\appendix
\section{Limits and scaling of position-dependent avalanche gain}

Electrons drift from $x=0$ to $x=W$ and holes drift oppositely. Let $a(x),b(x)\ge0$ be their local ionisation coefficients in a fixed field, without recombination. The mean gain $M(x)$ counts all pairs descended from one pair created at $x$, including that pair:
\begin{equation}
M(x)=1+\int_0^x bM\,dx'+\int_x^W aM\,dx'.
\label{eq:balance}
\end{equation}
Differentiation gives $M'=-(a-b)M$. Integrating this and setting $x=0$ in \eqref{eq:balance} to fix $M(0)$ yields
\begin{equation}
M(x)=\frac{e^{-\int_0^x(a-b)dx'}}
{1-\int_0^W a\,e^{-\int_0^{x'}(a-b)dx''}dx'} .
\label{eq:gain}
\end{equation}
A finite mean requires a positive denominator.

\subsection{Dimensionless form}
For uniform coefficients with $a>0$, the four quantities $x,W,a,b$ share one dimension, length, and leave three groups: $s=x/W$, $A=aW$ and $k=b/a$. Equation~\eqref{eq:gain} becomes, for $k\ne1$,
\begin{equation}
M=\frac{(1-k)e^{(1-k)A(1-s)}}{1-f},\qquad f=k\,e^{(1-k)A}.
\label{eq:uniform}
\end{equation}
Exchanging the carriers gives $M(s;A,k)=M(1-s;kA,1/k)$ for $k>0$.

\subsection{Regimes and corrections}
\textbf{Thin layer.} Putting $M=1$ under the integrals of \eqref{eq:balance} gives, at fixed $k$,
\begin{equation}
M=1+A(1-s+ks)+O(A^2).
\end{equation}
The correction reaches unity at $A=1/(1-s+ks)$.

\textbf{Thick layer.} For $k=0$, $M=e^{A(1-s)}$ grows without a pole. For $k>0$, $f=1$ at
\begin{equation}
A_b=\frac{\ln(1/k)}{1-k}.
\label{eq:breakdown}
\end{equation}
With $\delta=A_b-A>0$, $f=e^{-(1-k)\delta}$, and expansion of \eqref{eq:uniform} gives
\begin{equation}
M=k^{s-1}\left[\frac1\delta+(1-k)\left(s-\tfrac12\right)+O(\delta)\right].
\label{eq:pole}
\end{equation}
For $0<k<1$ and $s=0$, the ratio of the gain to its value $e^A$ without hole ionisation is
\begin{equation}
\frac{M(0)}{e^A}=\frac{1-k}{e^{kA}-k\,e^A}.
\label{eq:feedback}
\end{equation}
The denominator falls steadily from $1-k$ at $A=0$ to zero at $A_b$, so feedback doubles this gain at a single crossover $A_h<A_b$, given by $e^{kA_h}-k\,e^{A_h}=(1-k)/2$.

\textbf{Weak hole ionisation.} Expanding $\ln M$ in $k$ at fixed $A$ gives
\begin{equation}
M=e^{A(1-s)}\{1+k[e^A-1-A(1-s)]+O(k^2)\}.
\label{eq:smallk}
\end{equation}
The exchange rule supplies the limit $k\to\infty$ at fixed $B=bW$:
\begin{equation}
M=e^{Bs}\{1+k^{-1}[e^B-1-Bs]+O(k^{-2})\}.
\end{equation}

\textbf{Nearly equal coefficients.} With $\epsilon=1-k$, the denominator $e^{-\epsilon A}-1+\epsilon$ equals $\epsilon(1-A)+\epsilon^2A^2/2+O(\epsilon^3)$. Hence, for fixed $A<1$,
\begin{equation}
M=\frac1{1-A}\left[1-\epsilon\left(As+\frac{A^2}{2(1-A)}\right)+O(\epsilon^2)\right].
\end{equation}
Since $A_b=1+\epsilon/2+O(\epsilon^2)$, the crossover near $A=1$ lies at $1-A\sim|\epsilon|/2$.

\textbf{Position.} Near the two edges, $M\simeq M(0)[1-(1-k)As]$ and $M\simeq M(W)[1+(1-k)A(1-s)]$. The edge gains differ by a factor $e$ when $|1-k|A=1$.

\subsection{Germanium-on-silicon model}
Germanium at $x<0$ absorbs light and injects electrons into a silicon multiplication layer of thickness 500\,nm; multiplication in the germanium is set to zero. The assumed uniform coefficients are $a=0.004\,\mathrm{nm}^{-1}$ and $b=0.0004\,\mathrm{nm}^{-1}$, so $A=2$ and $k=0.100$.

At these coefficients and for $s=0$, the thin-layer correction reaches unity at a thickness of 250\,nm, feedback doubles the gain at 513\,nm, and the mean diverges at 640\,nm. The layer lies between the first two.

The comparison of $M(0)$ with its value $e^A$ without hole ionisation, made in \eqref{eq:feedback}, is plotted against the layer thickness, together with the thin-layer form $1+A$, for fixed $a=0.004\,\mathrm{nm}^{-1}$ and $b=0.0004\,\mathrm{nm}^{-1}$. The full gain first leaves $1+A$ while staying close to $e^A$, then pulls away from $e^A$ as well. It is twice $e^A$ at the second marked thickness and climbs ever more steeply towards the divergence at 640\,nm, just beyond the plotted range.

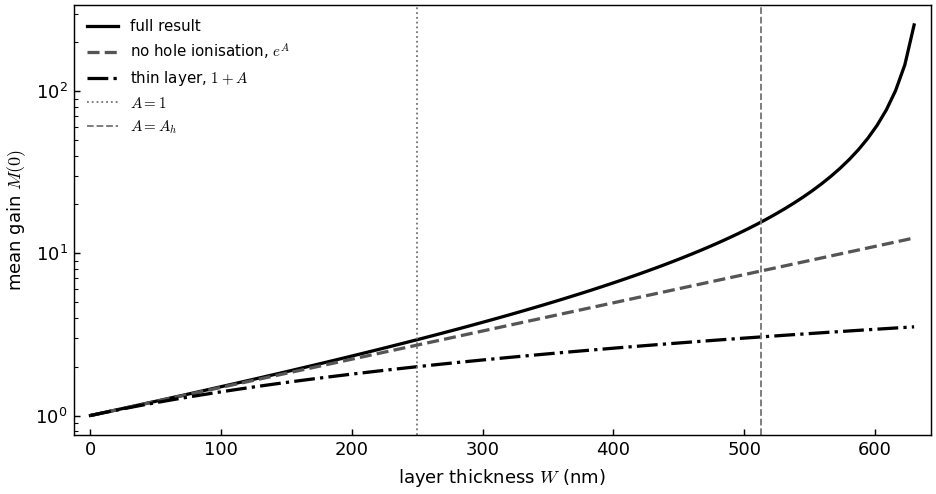

\begin{center}
\begin{tabular}{cccc}
$x/W$ & $M$, \eqref{eq:uniform} & \eqref{eq:pole} to $O(1)$ & \eqref{eq:smallk} to $O(k)$\\
\hline
$0$ & 13.8 & 13.4 & 10.6\\
$1/2$ & 5.60 & 5.66 & 4.18\\
$1$ & 2.28 & 2.24 & 1.64
\end{tabular}
\end{center}

At all three positions the expansion about breakdown is closer than that in $k$. Injected photoelectrons receive the gain $M(0)$, which is 6.05 times that of a pair generated at $x=W$.